SOLUTION KEY: ARSENIC AUTODOPING ABOVE A HALF-DOPED WAFER

QUESTION (12 marks)

A silicon wafer carries a buried arsenic layer under one half of its surface. During epitaxy the doped half emits arsenic into the gas, and the growing film takes some of it up again. Find the autodoping profile N(x) along the wafer and its value at the middle of the doped half.

Model and conventions

• x runs along the wafer across the boundary between the halves, and z points from the wafer into the gas. The wafer surface is z = 0.
• The emission is independent of the third coordinate and is continued periodically in x with period L = 200 mm. The flux is F(x) = F₀ for 0 < x < L/2 and F(x) = 0 for −L/2 < x < 0.
• A stagnant gas layer of height d = 10 mm covers the wafer. Arsenic crosses it by steady diffusion with a constant diffusivity Dg. The gas at z = d is clean.
• The film takes up arsenic in proportion to the gas concentration at the wafer: N(x) = K c(x,0), both concentrations being numbers of atoms per volume.
• Assumed parameters of the model: F₀ = 10¹² cm⁻² s⁻¹, Dg = 5 cm²/s, K = 10⁴, growth rate G = 20 nm/s.

For uniform gas, the uptake flux G K c divided by the diffusive loss Dg c/d is G K d/Dg = 0.0040. The uptake is left out of the flux balance at the wafer.

Two abbreviations are used throughout:

C₀ = F₀ d/Dg
N₀ = K C₀ = 2.00 × 10¹⁵ cm⁻³

N₀ is the autodoping that the model gives for a wafer doped over its whole area.

WRONG ATTEMPT (the answer below is wrong)

The emission is periodic, so it is written as a sum of ripples with wavenumbers qₙ = 2πn/L:

(W1) F(x) = Σ (2F₀/πn) sin(qₙx), n = 1, 3, 5, …

The reason offered for having no term at q = 0 is that the response to a ripple contains q in its denominator.

A ripple of amplitude F_q in the flux gives a ripple in the gas at the wafer of amplitude

(W2) c_q = F_q tanh(qd)/(Dg q).

Adding the ripples and multiplying by K gives

(W3) N(x) = N₀ Σ (2/πn) [tanh(qₙd)/(qₙd)] sin(qₙx), n = 1, 3, 5, …

At the middle of the doped half, x = L/4, the sum is 0.500, and so

(W4) N(L/4) = 9.99 × 10¹⁴ cm⁻³. WRONG ANSWER

THE SYMPTOM

Evaluate (W3) in the undoped half, at a distance s = 10 mm from the boundary. With x = −s it gives

N(−s) = −8.31 × 10¹⁴ cm⁻³.

A concentration of atoms cannot be negative.

The average over a period shows the same fault. Every sine in (W3) averages to zero, so the attempt predicts zero mean autodoping from a wafer whose mean emission is F₀/2.

THE FAULTY LINE

The faulty line is (W1). Averaged over one period, its left side is F₀/2 and its right side is 0, so the two sides are different functions. The missing term is the uniform component F₀/2.

The reason offered for leaving it out also fails. The response in (W2) has a finite limit at small wavenumber:

tanh(qd)/q → d as q → 0.

The uniform component therefore has the response d/Dg. Line (W2) is correct for each ripple, and (W3) follows correctly from (W1) and (W2).

MENDED DERIVATION

Step 1. Fourier series of the emission (2 marks)

The mean flux is

F̄ = (1/L) ∫₀^{L/2} F₀ dx = F₀/2.

The sine coefficients are

bₙ = (2/L) ∫₀^{L/2} F₀ sin(2πnx/L) dx = F₀ [1 − cos(πn)]/(πn).

This is 2F₀/(πn) for odd n and zero for even n. The cosine coefficients vanish because F(x) − F₀/2 is odd in x. Hence

(1) F(x) = F₀/2 + Σ (2F₀/πn) sin(qₙx), n = 1, 3, 5, …

Step 2. Response to one ripple (3 marks)

Steady diffusion with constant Dg requires ∂²c/∂x² + ∂²c/∂z² = 0. Put c = g(z) sin(qx). Then g″ = q²g, and the clean gas at the top requires g(d) = 0. The solution is

g(z) = B sinh[q(d − z)].

At the wafer the diffusive flux equals the emitted flux, −Dg g′(0) = F_q. Since g′(0) = −Bq cosh(qd),

B = F_q/[Dg q cosh(qd)].

The ripple at the wafer is therefore

(2) g(0) = F_q tanh(qd)/(Dg q).

Step 3. Response to the uniform component (2 marks)

Without dependence on x, the diffusion equation makes c linear in z. The conditions c(d) = 0 and −Dg dc/dz = F̄ give

(3) c̄(z) = F̄ (d − z)/Dg, so c̄(0) = F̄ d/Dg.

Dividing (2) by the uniform response to a flux of the same amplitude gives the smoothing factor

(4) R(q) = tanh(qd)/(qd).

Because tanh u < u for u > 0, every ripple is reduced relative to the uniform component. In this setting the factors are:

n = 1: R = 0.968
n = 3: R = 0.781
n = 11: R = 0.289

Step 4. The profile (3 marks)

The diffusion equation and its boundary conditions are linear, so the responses add:

(5) N(x) = N₀ { 1/2 + Σ (2/πn) R(qₙ) sin(qₙx) }, n = 1, 3, 5, …

At the middle of the doped half this gives

(6) N(L/4) = 2.00 × 10¹⁵ cm⁻³. CORRECT ANSWER

Step 5. Check by a second expansion (2 marks)

The check expands the gas concentration over the undoped half in functions of z. At x = 0 and at x = −L/2 all the sines vanish, so there c = F₀(d − z)/(2Dg). Between these two planes the wafer emits nothing, so ∂c/∂z = 0 at z = 0, while c = 0 at z = d. The functions cos(κₘz) with

κₘ = (m + 1/2)π/d, m = 0, 1, 2, …

satisfy both of these conditions. The coefficients of c on the two side planes are

Aₘ = (2/d) ∫₀^d [F₀(d − z)/(2Dg)] cos(κₘz) dz = F₀/(Dg d κₘ²).

The diffusion equation then fixes the dependence on x as a hyperbolic cosine centred on x = −L/4. At the wafer, a distance s into the undoped half with 0 ≤ s ≤ L/2,

(7) N(−s) = N₀ U(s), where U(s) = Σ [1/(κₘd)²] cosh[κₘ(L/4 − s)]/cosh(κₘL/4), m = 0, 1, 2, …

Every term is positive, so the mended profile is positive throughout the undoped half. The sum in (5) is odd in x, which gives N(s) + N(−s) = N₀ and hence

(8) N(s) = N₀ [1 − U(s)] in the doped half.

At s = 10 mm, (7) gives U = 0.0847, and the curly bracket in (5) at x = −s gives 0.0847. The two expansions agree.

The longest length in (7) is 1/κ₀ = 2d/π = 6.37 mm. It sets the scale on which the autodoping falls off from the boundary into the undoped half, and it is proportional to the layer height.

SIZE OF THE ERROR

Subtracting (W3) from (5) leaves the same amount at every x:

ΔN = N₀/2 = K F₀ d/(2Dg) = 1.00 × 10¹⁵ cm⁻³.

The two profiles compare as follows, in cm⁻³, with s = 10 mm. The right-hand values come from (7) and (8).

Middle of doped half, x = L/4: wrong 9.99 × 10¹⁴; right 2.00 × 10¹⁵
Doped half, x = s: wrong 8.31 × 10¹⁴; right 1.83 × 10¹⁵
Boundary, x = 0: wrong 0; right 1.00 × 10¹⁵
Undoped half, x = −s: wrong −8.31 × 10¹⁴; right 1.69 × 10¹⁴
Middle of undoped half, x = −L/4: wrong −9.99 × 10¹⁴; right 6.29 × 10¹¹

At the middle of the doped half the error is 50.0 % of the correct value. At x = −s it is 5.91 times the correct value, and the wrong result has the wrong sign. These ratios depend on d, L and s alone. The concentrations themselves scale with the assumed K F₀/Dg.

Differences between two points of the wafer do not reveal the slip, because the constant ΔN cancels from them. The sign in the undoped half and the mean over the period do reveal it.

Where along the wafer does the wrong profile give impossible concentrations? The plot shows (W3) and (5) over one period, with L = 200 mm, d = 10 mm, F₀ = 10¹² cm⁻² s⁻¹, Dg = 5 cm²/s and K = 10⁴ held fixed. The curves have the same shape and lie ΔN apart, which puts (W3) below zero throughout the undoped half, −L/2 < x < 0, while (5) stays positive there.

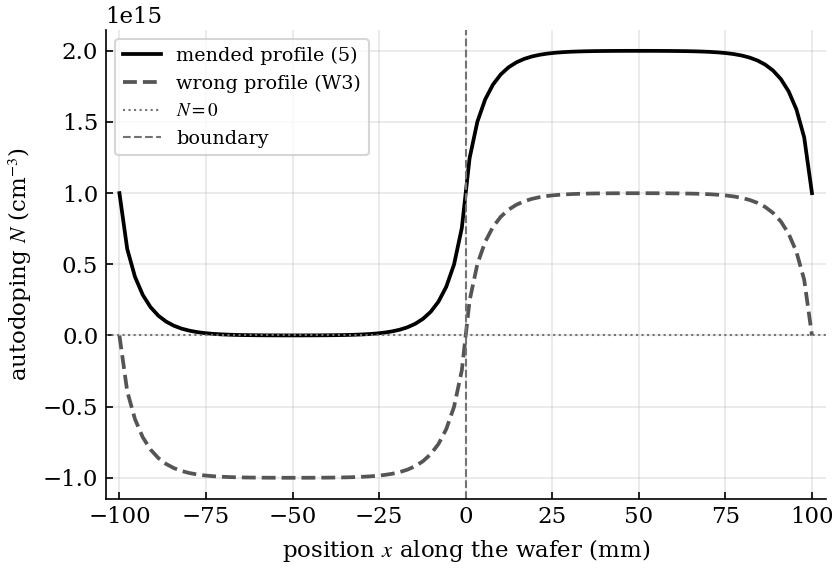

OTHER BURIED-AREA FRACTIONS

Let the doped stripe cover a fraction f of the period, and measure x′ from its centre. The emission is then

F(x′) = f F₀ + Σ (2F₀/πn) sin(πnf) cos(qₙx′), n = 1, 2, 3, …

By (3), the mean autodoping is

(9) N̄ = f K F₀ d/Dg = f N₀.

The ripples redistribute arsenic along the wafer but leave this mean unchanged. Dropping the uniform component therefore loses the whole of N̄, whatever the value of f. For f = 1 every factor sin(πnf) is zero: the faulty method then predicts no autodoping at all from a fully doped wafer, while (9) gives N₀. For the half-doped wafer f = 1/2, and (9) gives N̄ = 1.00 × 10¹⁵ cm⁻³, which equals the error ΔN found above.